\section{Regrowth delay: which impurities count by dose alone}

In the model on this page, an impurity that stays where it was implanted delays solid-phase regrowth by a time set by its dose in the amorphous layer. In the same model, an impurity that the front pushes along delays regrowth by a time that also depends on how deep the impurity lay. This page works through a layer that contains one of each.

\subsection{The problem and its premises}

A silicon layer is amorphous from the surface down to a depth $L$ of 150 nm and regrows at 650 °C. Depth $y$ is measured from the surface, so the front starts at $y=L$ and finishes at $y=0$. The layer contains two implants:
\begin{itemize}
\item carbon with areal dose $Q_C$ of 10¹⁵ cm$^{-2}$ and concentration profile $C_C(y)$;
\item a model impurity M with areal dose $Q_M$ of 2 × 10¹⁴ cm$^{-2}$ and concentration profile $C_M(y)$.
\end{itemize}
Both doses lie entirely within the amorphous layer. How much later does the front reach the surface than in a layer without impurities?

The model rests on four premises.
\begin{enumerate}
\item The temperature is constant. The front speed $v$ depends on the total impurity concentration $C_f$ at the front:
\begin{equation}
v=\frac{v_0}{1+C_f/C_0}.
\label{eq:speed}
\end{equation}
The speed without impurities, $v_0$, has the assumed value 7 nm/s. The retardation constant $C_0$, taken as the same for both impurities, has the assumed value 10²⁰ cm$^{-3}$.
\item Carbon is immobile in the amorphous layer, at the front and in the crystal.
\item M is immobile in the amorphous layer and in the crystal, but the front pushes it. The front takes up every M atom it meets and carries it in a sheet of areal density $S$. The sheet acts on the speed like a concentration $S/w$, where the effective width $w$ has the assumed value 3 nm. In the balance of atoms, the sheet sits at the position of the front.
\item The crystal formed behind the front receives M at the concentration $kS/w$. The partition coefficient $k$ has the assumed value 0.1. M atoms still in the sheet when the front arrives at $y=0$ stay at the surface.
\end{enumerate}

\subsection{Wrong attempt (do not use)}

\textbf{This derivation is wrong. Its error is located further down.}

The regrowth time is the integral of $1/v$ over the layer:
\begin{equation}
t=\int_0^L\frac{dy}{v}
=\frac{1}{v_0}\int_0^L\left(1+\frac{C_f(y)}{C_0}\right)dy .
\label{eq:time}
\end{equation}
The front passes through both profiles, so the concentration at the front is the sum of the two implanted concentrations:
\begin{equation}
C_f(y)=C_C(y)+C_M(y).
\qquad\mbox{(wrong)}
\label{eq:wrongline}
\end{equation}
The integral of each profile is its dose. The delay relative to $L/v_0$ is therefore
\begin{equation}
\Delta t_{\mathrm{wrong}}=\frac{Q_C+Q_M}{v_0C_0},
\qquad\mbox{(wrong)}
\label{eq:wronganswer}
\end{equation}
whatever the shapes of the two profiles. With the values above, the wrong answer is a delay of 17.1 s, of which M contributes 2.86 s.

\subsection{The symptom}

Put an extra amorphous silicon cap of thickness $d$, free of carbon and M, on top of the layer. Neither dose changes, so equation (\ref{eq:wronganswer}) predicts the same delay as before. According to the wrong attempt, the front crosses the cap at the full speed $v_0$.

Now consider the limiting case $k=0$, in which the crystal receives no M. When the front enters the cap, all of the M dose is in its sheet, and the concentration at the front is $Q_M/w$. Equation (\ref{eq:speed}) then gives a speed below $v_0$ throughout the cap. The cap adds the delay
\begin{equation}
\Delta t_{\mathrm{cap}}
=\frac{d}{v_0}\left(1+\frac{Q_M}{wC_0}\right)-\frac{d}{v_0}
=\frac{d}{w}\,\frac{Q_M}{v_0C_0}.
\label{eq:cap}
\end{equation}
This is a contradiction: clean silicon costs extra time, although the wrong answer says that it cannot. A cap of thickness $w$ already adds as much delay as the wrong answer allots to M in the whole layer. For a cap of 20 nm, equation (\ref{eq:cap}) gives 19.0 s, compared with the 2.86 s allotted to M.

\subsection{The faulty line}

The fault is in equation (\ref{eq:wrongline}). Equation (\ref{eq:time}) is sound, because it requires the concentration that is at the front when the front is at depth $y$. For immobile carbon this is the implanted value $C_C(y)$. For M it is $S(y)/w$, which includes atoms collected at greater depths. The correct line is
\begin{equation}
C_f(y)=C_C(y)+\frac{S(y)}{w}.
\label{eq:rightline}
\end{equation}
The wrong attempt lets each M atom act on the front once, at its implanted depth. In the model, the atom keeps acting for as long as the front carries it.

\subsection{The mended derivation}

\paragraph{Splitting the delay.} Insert equation (\ref{eq:rightline}) into equation (\ref{eq:time}) and subtract $L/v_0$:
\begin{equation}
\Delta t=\frac{1}{v_0C_0}
\left[\int_0^L C_C(y)\,dy+\frac{1}{w}\int_0^L S(y)\,dy\right].
\label{eq:split}
\end{equation}
The first integral is $Q_C$. The carbon part of the delay is thus $Q_C/(v_0C_0)$, whatever the shape of the carbon profile. Carbon lying deeper than $L$ would not count, because the front never meets it.

\paragraph{Balance of M in the sheet.} When the front advances by a small distance towards the surface, $y$ decreases. The sheet gains the M atoms it meets and loses those that enter the crystal:
\begin{equation}
-\frac{dS}{dy}=C_M(y)-\frac{k}{w}S(y),\qquad S(L)=0 .
\label{eq:balance}
\end{equation}
Multiplying by $e^{-ky/w}$ turns the terms in $S$ into a single derivative:
\begin{equation}
-\frac{d}{dy}\left(S\,e^{-ky/w}\right)=C_M(y)\,e^{-ky/w}.
\end{equation}
Integration from $y$ to $L$ gives
\begin{equation}
S(y)=\int_y^L C_M(y')\,e^{-k(y'-y)/w}\,dy' .
\label{eq:sheet}
\end{equation}
The exponential is the fraction of atoms, picked up at depth $y'$, that the front still carries at depth $y$.

\paragraph{Integrating over the front's path.} Insert equation (\ref{eq:sheet}) into the second integral of equation (\ref{eq:split}) and exchange the order of integration. For a fixed starting depth $y'$, the front position $y$ runs from 0 to $y'$:
\begin{equation}
\frac{1}{w}\int_0^L S(y)\,dy
=\int_0^L C_M(y')
\left[\frac{1}{w}\int_0^{y'}e^{-k(y'-y)/w}\,dy\right]dy' .
\end{equation}
The bracket is a weight that depends on the starting depth alone. Writing that depth as $y$ again, we have
\begin{equation}
g(y)=\frac{1-e^{-ky/w}}{k}.
\label{eq:weight}
\end{equation}
The correct delay is
\begin{equation}
\Delta t=\frac{1}{v_0C_0}
\left[Q_C+\int_0^L g(y)\,C_M(y)\,dy\right].
\label{eq:result}
\end{equation}

One M atom implanted at depth $y$ delays the front as much as $g(y)$ carbon atoms do. The product $w\,g(y)$ is the mean distance over which the front carries the atom.

\paragraph{Limits.}
\begin{itemize}
\item For $k\to0$, the weight becomes $y/w$. The M delay is then the dose times the mean implanted depth, divided by $w v_0C_0$.
\item For $w\to0$ at fixed $k$ and $y>0$, the weight becomes $1/k$. If $k=1$ as well, it equals 1 and M obeys the same dose rule as carbon.
\item For $0<k<1$, the weight grows with depth and passes through 1 at
\begin{equation}
y^*=-\frac{w}{k}\ln(1-k).
\label{eq:crossover}
\end{equation}
\end{itemize}
With the assumed parameters, $y^*$ is 3.16 nm. The dose rule underestimates the delay from M atoms deeper than $y^*$ and overestimates it for shallower ones.

The weight of an M atom climbs steeply with implanted depth near the surface and then levels off towards $1/k$, while the weight of a carbon atom stays at 1. The curve shows $g(y)$ from equation (\ref{eq:weight}) across the amorphous layer, with $w$ fixed at 3 nm and $k$ at 0.1.

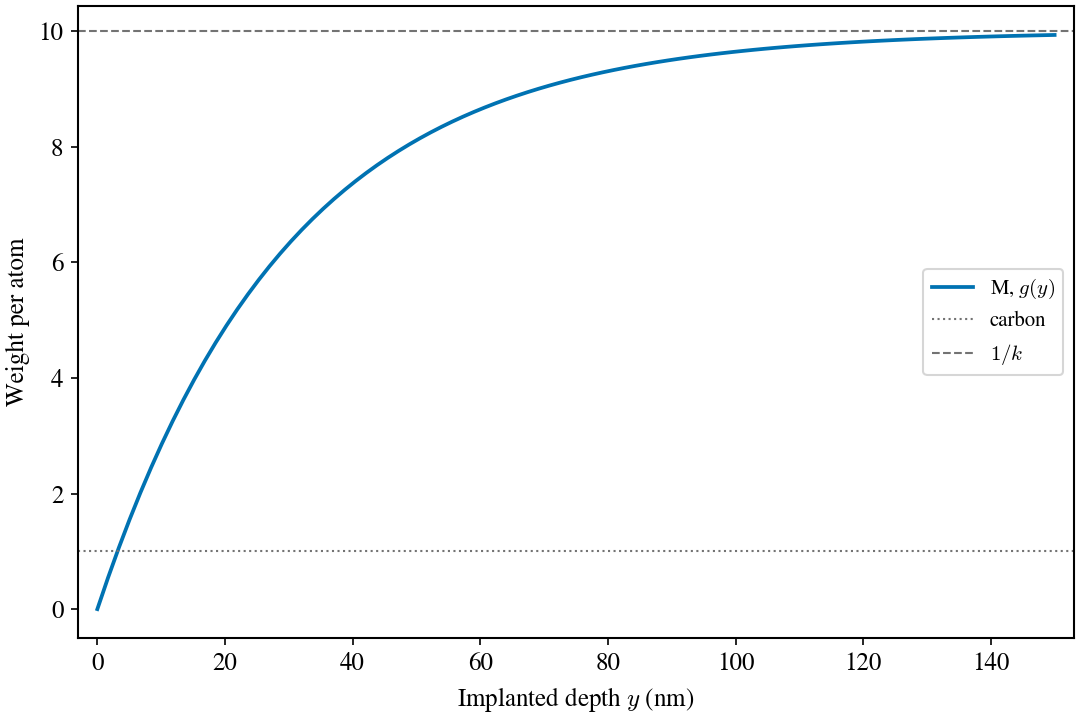

\subsection{Size of the error}

Let the M dose be spread evenly between the depths $y_1$ and $y_2$. The mean of the weight over this block is
\begin{equation}
\bar g=\frac{1}{k}\left[1-\frac{w}{k(y_2-y_1)}
\left(e^{-ky_1/w}-e^{-ky_2/w}\right)\right],
\label{eq:mean}
\end{equation}
and the M part of the delay is $\bar g\,Q_M/(v_0C_0)$. The carbon part is 14.3 s in every row of the table. The deep block lies between 60 nm and 100 nm. The shallow block has the same thickness and dose but starts at the surface.

\begin{center}
\begin{tabular}{lccc}
\hline
Case & $\bar g$ & M delay (s) & Total delay (s)\\
\hline
Wrong answer, either block & 1 & 2.86 & 17.1\\
Correct, deep block & 9.25 & 26.4 & 40.7\\
Correct, shallow block & 4.48 & 12.8 & 27.1\\
\hline
\end{tabular}
\end{center}

For the deep block, the wrong answer is too short by 23.6 s, which is 57.9\% of the correct delay. For the shallow block, it is too short by 9.93 s, or 36.7\%. The two blocks differ in depth alone, so their different delays show directly that the M dose does not fix the M delay. These times belong to the model with its assumed parameters.

The complete regrowth time follows by adding $L/v_0$, which is 21.4 s. For the deep block the total is 62.2 s, whereas the wrong attempt gives 38.6 s.

\subsection{A cross-check through the final M profile}

The crystal receives M at the concentration $kS/w$. Integrated over the layer, this gives the M dose left in the crystal, $Q_{\mathrm{cr}}$. The second term of equation (\ref{eq:split}) can therefore be written as
\begin{equation}
\Delta t_M=\frac{Q_{\mathrm{cr}}}{k\,v_0C_0},
\qquad Q_{\mathrm{cr}}=Q_M-S(0).
\label{eq:crystal}
\end{equation}
For the deep block, 1.49 × 10¹³ cm$^{-2}$ of M ends up at the surface and 1.85 × 10¹⁴ cm$^{-2}$ remains in the crystal. Equation (\ref{eq:crystal}) then returns the M delay of 26.4 s listed in the table.

\subsection{Exercise}

The M dose is placed in one thin layer at depth $y$. At what depth does it cause half of the largest delay that this dose can approach in an arbitrarily thick amorphous layer?

\textbf{Solution.} For $k>0$, the weight in equation (\ref{eq:weight}) approaches $1/k$ at large depth. Half of this value requires $e^{-ky/w}=1/2$, so
\begin{equation}
y_{1/2}=\frac{w}{k}\ln 2 .
\end{equation}
With the assumed parameters this is 20.8 nm. For carbon the question has no counterpart, because each of its atoms has weight 1 at every depth in the amorphous layer.